\section*{Long-range order from superlattice intensities}

\paragraph{Beside the result.}
The attempt marked as wrong below takes the intensity of a superlattice line to be proportional to the long-range order parameter $S$. The amplitude is proportional to $S$ and the intensity to $S^2$, so the order parameter and the antisite fractions that the attempt returns are wrong.

\subsection*{Premises}

\paragraph{Beside the sites.}
A binary crystal contains atoms A and B with atomic fractions $x_A$ and $x_B=1-x_A$. Each site holds one atom, and there are no vacancies, interstitials or static displacements. The sites form two sublattices, $\alpha$ and $\beta$, with site fractions $y_\alpha$ and $y_\beta=1-y_\alpha$. In the B2 structure $\alpha$ is the cube corner and $\beta$ the body centre, so $y_\alpha=1/2$. In the L1$_2$ structure $\alpha$ is the corner and $\beta$ comprises the three face centres, so $y_\alpha=1/4$. An A atom on $\beta$, or a B atom on $\alpha$, is called an antisite atom.

\paragraph{Beside the definition of $S$.}
Let $p_\alpha$ and $p_\beta$ be the fractions of the $\alpha$ and $\beta$ sites that hold A atoms. Counting the A atoms gives $y_\alpha p_\alpha+y_\beta p_\beta=x_A$. The order parameter is defined by
\begin{equation}
S=\frac{p_\alpha-x_A}{1-y_\alpha}.
\label{eq:def}
\end{equation}
Solving these two relations for the occupations gives
\begin{equation}
p_\alpha=x_A+y_\beta S,\qquad p_\beta=x_A-y_\alpha S,\qquad p_\alpha-p_\beta=S.
\label{eq:occ}
\end{equation}
For B2 the two sublattices are labelled so that $S\ge 0$, unless stated otherwise.

\paragraph{Beside the upper limit of $S$.}
The conditions $p_\beta\ge0$ and $p_\alpha\le1$ in Eq.~\eqref{eq:occ} give
\begin{equation}
S_{\max}=\min\left(\frac{x_A}{y_\alpha},\frac{x_B}{y_\beta}\right).
\label{eq:smax}
\end{equation}
This equals 1 at $x_A=y_\alpha$. At any other composition one of the two quotients is below 1. For B2 the limit is twice the atomic fraction of the minority species.

\paragraph{Beside the intensities.}
The scattering is kinematic, and the X-rays are unpolarised, with a single wavelength $\lambda$. The specimen is a thick, flat powder in symmetric reflection, so its absorption factor does not depend on the Bragg angle $\theta$. The grains are randomly oriented, each is one ordered domain, and all have the same composition and the same $S$. The integrated intensity of a line is then
\begin{equation}
I_{hkl}=K\,m_{hkl}\,L_{hkl}\,|F_{hkl}|^2,\qquad
L_{hkl}=\frac{1+\cos^2 2\theta}{\sin^2\theta\,\cos\theta},
\label{eq:powder}
\end{equation}
where $K$ is a common scale, $m_{hkl}$ the multiplicity, $L_{hkl}$ the Lorentz--polarisation factor and $F_{hkl}$ the structure factor per cubic cell. The atomic scattering factors $f_A$ and $f_B$ are taken as real, and they include a thermal factor common to all atoms. Their mean and difference are written
\begin{equation}
\bar f=x_Af_A+x_Bf_B,\qquad \Delta=f_A-f_B.
\label{eq:fbar}
\end{equation}

\paragraph{Beside the specimen.}
The example is a B2 model of Ni-rich NiAl, with A${}={}$Al, B${}={}$Ni and $x_A=0.45$, so that $S_{\max}=0.90$. Its assumed lattice parameter is $a=0.29$~nm. Its assumed scattering factors are
\begin{equation}
f_j=Z_j\,e^{-bs^2},\qquad s=\frac{\sin\theta}{\lambda}=\frac{\sqrt{h^2+k^2+l^2}}{2a},
\label{eq:ff}
\end{equation}
with atomic numbers $Z_A=13$ and $Z_B=28$ and an assumed $b=0.06$~nm$^2$. At $\lambda=0.154$~nm the made-up reading is $\rho=I_{100}/I_{110}=0.150$. All numerical results below belong to this model.

\subsection*{The wrong attempt}

\paragraph{Beside the reference ratio.}
Corner and centre scatter in antiphase for 100 and in phase for 110. The attempt takes $\Delta$ as the 100 structure factor at $S=1$ and $2\bar f$ as the 110 structure factor. With $m_{100}=6$ and $m_{110}=12$, Eq.~\eqref{eq:powder} gives the reference ratio
\begin{equation}
\rho_1=\frac{6L_{100}}{12L_{110}}\left(\frac{\Delta_{100}}{2\bar f_{110}}\right)^2,
\label{eq:ref}
\end{equation}
where the subscripts name the line at which each factor is evaluated. The model has $L_{100}=25.6$, $L_{110}=11.6$, $\Delta_{100}=-12.5$ and $2\bar f_{110}=29.7$, so $\rho_1=0.196$.

\paragraph{Beside the scaling (wrong).}
The attempt regards a fraction $S$ of the sites as perfectly ordered and the rest as randomly occupied. It gives the random part no superlattice line, adds the intensities of the two parts, and writes
\begin{equation}
\rho=\rho_1S\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\paragraph{Beside the answer (wrong).}
Inverting this relation gives
\begin{equation}
S_{\mathrm w}=\frac{\rho}{\rho_1}=0.765\qquad\text{(wrong)}.
\label{eq:wronganswer}
\end{equation}
Equation~\eqref{eq:occ} then puts Al on 6.77\% of the Ni sublattice and Ni on 16.8\% of the Al sublattice. The value $S_{\mathrm w}$ lies between 0 and $S_{\max}$, so the bound of Eq.~\eqref{eq:smax} does not expose the mistake. Neither do the end points, since Eq.~\eqref{eq:wrong} gives no line at $S=0$ and the reference ratio at $S=1$.

\subsection*{The symptom}

\paragraph{Beside the choice of origin.}
Moving the origin of a B2 crystal by $(a/2)(1,1,1)$ exchanges the labels $\alpha$ and $\beta$. By Eq.~\eqref{eq:occ} this turns $S$ into $-S$, while no atom has moved. Equation~\eqref{eq:wrong} then predicts a negative intensity for the same specimen. Replacing $S$ by $|S|$ repairs the sign, but the result still fails the following sum rule.

\paragraph{Beside the total scattering.}
Take a periodic block of $N$ sites $\mathbf r_n$. The two B2 sublattices together form a body-centred cubic lattice, whose reciprocal lattice points are the fundamental reflections. Modulo these points the block has $N$ allowed wave vectors $\mathbf q$. Put $\sigma_n=1$ for an A atom and $\sigma_n=0$ for a B atom, and define the weight
\begin{equation}
w(\mathbf q)=\left|\frac1N\sum_n(\sigma_n-x_A)\,e^{i\mathbf q\cdot\mathbf r_n}\right|^2 .
\label{eq:weight}
\end{equation}
Site $n$ has the scattering factor $\bar f+\Delta(\sigma_n-x_A)$. The uniform part $\bar f$ sums to zero at every allowed $\mathbf q$ other than a fundamental reflection, so the elastic intensity there is $N^2\Delta^2w(\mathbf q)$. Parseval's theorem gives
\begin{equation}
\sum_{\mathbf q}w(\mathbf q)=\frac1N\sum_n(\sigma_n-x_A)^2=x_Ax_B .
\label{eq:sumrule}
\end{equation}
The composition thus fixes the total weight, and ordering redistributes it among the wave vectors.

\paragraph{Beside the diffuse part.}
The weight at $\mathbf q=0$ vanishes by the definition of $x_A$. All superlattice reflections are equivalent to $\mathbf q_s=(2\pi/a)(1,0,0)$, where the phase factor is $+1$ on $\alpha$ and $-1$ on $\beta$. The other $N-2$ wave vectors carry the diffuse weight $W_D$.

To find $W_D$, replace $x_A$ in Eq.~\eqref{eq:weight} by the occupation $p_\alpha$ or $p_\beta$ of the sublattice to which site $n$ belongs. The change, $\pm S/2$, is a wave with wave vector $\mathbf q_s$, so the diffuse amplitudes keep their values. The amplitudes at $0$ and $\mathbf q_s$ now both vanish, because the new summand adds to zero on each sublattice. Parseval's theorem therefore gives
\begin{equation}
W_D=\tfrac12\left[p_\alpha(1-p_\alpha)+p_\beta(1-p_\beta)\right]=x_Ax_B-\frac{S^2}{4}.
\label{eq:diffuse}
\end{equation}
No independence of neighbouring sites was assumed, so this holds with short-range order as well.

\paragraph{Beside the balance that fails.}
The block contains $N/2$ cubic cells, so its superlattice intensity is $N^2|F_{100}|^2/4$ and $w(\mathbf q_s)=|F_{100}|^2/(4\Delta^2)$. Equation~\eqref{eq:wrong} amounts to $|F_{100}|^2=S\Delta^2$, which makes the total
\begin{equation}
\frac S4+W_D=x_Ax_B+\frac{S(1-S)}{4}\qquad\text{(wrong)}.
\label{eq:excess}
\end{equation}
This exceeds Eq.~\eqref{eq:sumrule} for every $S$ strictly between 0 and 1. With $S=S_{\mathrm w}$ the total is 0.2925, whereas the composition fixes it at 0.2475. The attempt claims 18\% more weight than the atoms can supply.

\subsection*{The faulty line}

\paragraph{Beside the addition of intensities.}
The fault is in Eq.~\eqref{eq:wrong}. The sites called ordered and those called random lie in the same grain and scatter coherently, so their amplitudes add. The ordered fraction supplies $S$ times the full superlattice amplitude, and the square is taken afterwards.

\paragraph{Beside a count by hand.}
Take ten B2 cells with 9 Al and 11 Ni atoms, and put Al on eight corners and on one centre. Equation~\eqref{eq:occ} gives $S=8/10-1/10=7/10$. The 100 amplitude is
\begin{equation}
(8f_A+2f_B)-(f_A+9f_B)=7\Delta ,
\label{eq:count}
\end{equation}
against $10\Delta$ for ten perfectly ordered stoichiometric cells. The intensities are in the ratio $(7/10)^2$, where the attempt predicts $7/10$.

\subsection*{The mended derivation}

\paragraph{Beside the average atom.}
At a Bragg reflection, sites related by a translation of the cubic lattice have the same phase. The amplitude per cell therefore contains the mean scattering factor of each sublattice. From Eq.~\eqref{eq:occ},
\begin{equation}
\begin{aligned}
f_\alpha&=p_\alpha f_A+(1-p_\alpha)f_B=\bar f+y_\beta S\Delta,\\
f_\beta&=p_\beta f_A+(1-p_\beta)f_B=\bar f-y_\alpha S\Delta .
\end{aligned}
\label{eq:means}
\end{equation}
It follows that $y_\alpha f_\alpha+y_\beta f_\beta=\bar f$ and $f_\alpha-f_\beta=S\Delta$.

\paragraph{Beside the two kinds of line.}
For B2 the body centre has the phase factor $(-1)^{h+k+l}$, so
\begin{equation}
F_{hkl}=f_\alpha+(-1)^{h+k+l}f_\beta=
\begin{cases}
2\bar f, & h+k+l\ \text{even},\\
S\Delta, & h+k+l\ \text{odd}.
\end{cases}
\label{eq:B2}
\end{equation}
For L1$_2$, with the three face centres equally occupied, their phase factors add to $(-1)^{h+k}+(-1)^{k+l}+(-1)^{h+l}$. This sum is 3 when the indices have the same parity and $-1$ when they do not, so
\begin{equation}
F_{hkl}=
\begin{cases}
f_\alpha+3f_\beta=4\bar f, & \text{same parity},\\
f_\alpha-f_\beta=S\Delta, & \text{mixed parity}.
\end{cases}
\label{eq:L12}
\end{equation}
In both structures the fundamental structure factor is independent of $S$, and the superlattice structure factor is $S\Delta$ per cubic cell. Neither result requires stoichiometry.

\paragraph{Beside the square.}
Inserting Eq.~\eqref{eq:B2} into Eq.~\eqref{eq:powder} cancels $K$ in the ratio and gives
\begin{equation}
\rho=\rho_1S^2,\qquad S=\sqrt{\rho/\rho_1}=0.874.
\label{eq:right}
\end{equation}
The intensity is now unchanged by $S\to-S$. The superlattice weight is $S^2/4$, which adds to Eq.~\eqref{eq:diffuse} to give $x_Ax_B$, as Eq.~\eqref{eq:sumrule} demands. The factor $\rho_1$ of Eq.~\eqref{eq:ref} stands, but as a normalisation: at this Ni-rich composition the largest attainable ratio is $\rho_1S_{\max}^2=0.159$.

\paragraph{Beside the premise of equal grains.}
Intensities from separate grains of a powder do add. If the grains share one composition but differ in $S$, Eq.~\eqref{eq:right} becomes $\rho=\rho_1\langle S^2\rangle$, with the average taken over volume. A volume fraction $v$ of grains at $S_{\max}$, mixed with disordered grains, gives $\rho=\rho_1vS_{\max}^2$. This law is linear in an amount of ordered material, while each grain still contributes the square of its own order parameter.

\subsection*{The size of the error}

\paragraph{Beside the order parameter.}
Equations~\eqref{eq:wronganswer} and \eqref{eq:right} give $S_{\mathrm w}=S^2$, so
\begin{equation}
S-S_{\mathrm w}=S(1-S),\qquad \frac{S-S_{\mathrm w}}{S}=1-S.
\label{eq:error}
\end{equation}
The absolute error vanishes at both end points and peaks at $1/4$ for $S=1/2$. In the NiAl model the attempt is too low by 0.110, or 12.6\% of the correct value.

The order parameter $S$ runs from 0 to $S_{\max}=0.90$ in the figure, which shows the intensity ratio under both laws at fixed $x_A=0.45$ and $\rho_1=0.196$. The wrong straight line $\rho_1S$ lies above the parabola $\rho_1S^2$, so it reaches the reading $\rho=0.150$ already at $S_{\mathrm w}=0.765$, whereas the parabola reaches it at $S=0.874$. The horizontal distance between the two crossings is the error $S-S_{\mathrm w}$.

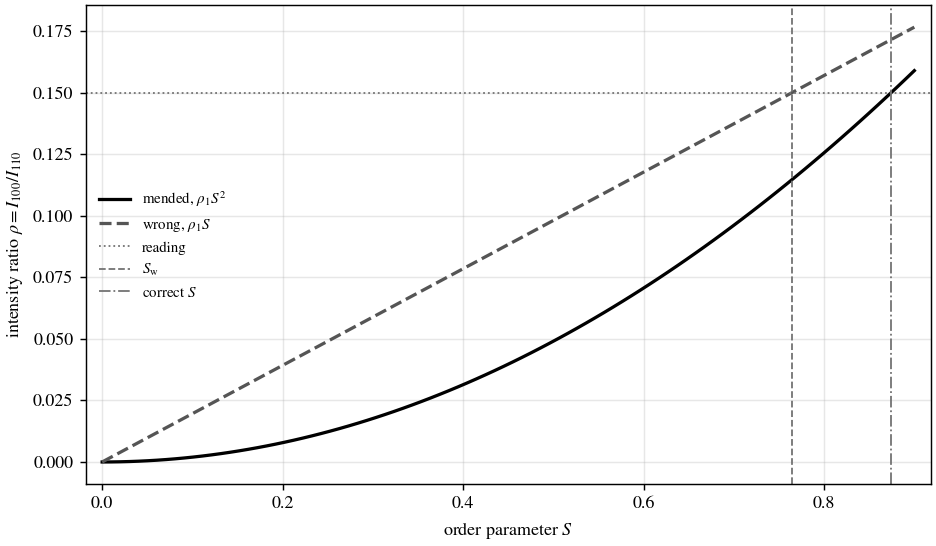

\paragraph{Beside the antisite fractions.}
For B2, Eq.~\eqref{eq:occ} gives
\begin{equation}
p_\beta=x_A-\frac S2,\qquad 1-p_\alpha=(x_B-x_A)+p_\beta .
\label{eq:anti}
\end{equation}
The Ni excess thus puts Ni on 10\% of the Al sublattice even at $S_{\max}$. Each further Ni antisite is paired with one Al antisite. The attempt raises both fractions by $S(1-S)/2$, here 5.49 percentage points.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong & Mended\\
\hline
Order parameter & 0.765 & 0.874\\
Al on the Ni sublattice (\%) & 6.77 & 1.28\\
Ni on the Al sublattice (\%) & 16.77 & 11.28\\
Superlattice weight & 0.1912 & 0.1912\\
Diffuse weight & 0.1013 & 0.0563\\
Sum of the weights & 0.2925 & 0.2475\\
\hline
\end{tabular}
\end{center}

The Al antisite fraction is overstated by a factor of 5.3 and the diffuse weight by a factor of 1.8. If the reading $\rho$ is uncertain by $\pm2$\%, Eqs.~\eqref{eq:right} and \eqref{eq:anti} place the Al antisite fraction between 0.84\% and 1.7\%. The wrong value lies above this interval.

\paragraph{Beside the best-ordered crystal.}
A Ni-rich crystal at $S=S_{\max}=2x_A$ has no Al antisites. Its intensity ratio is $4x_A^2\rho_1$, which the attempt reads as $S_{\mathrm w}=4x_A^2=0.81$. Equation~\eqref{eq:anti} then returns
\begin{equation}
p_{\beta,\mathrm w}=x_A(1-2x_A)\qquad\text{(wrong)}.
\label{eq:phantom}
\end{equation}
At the composition of the model, the attempt reports Al on 4.5\% of a Ni sublattice that contains no Al.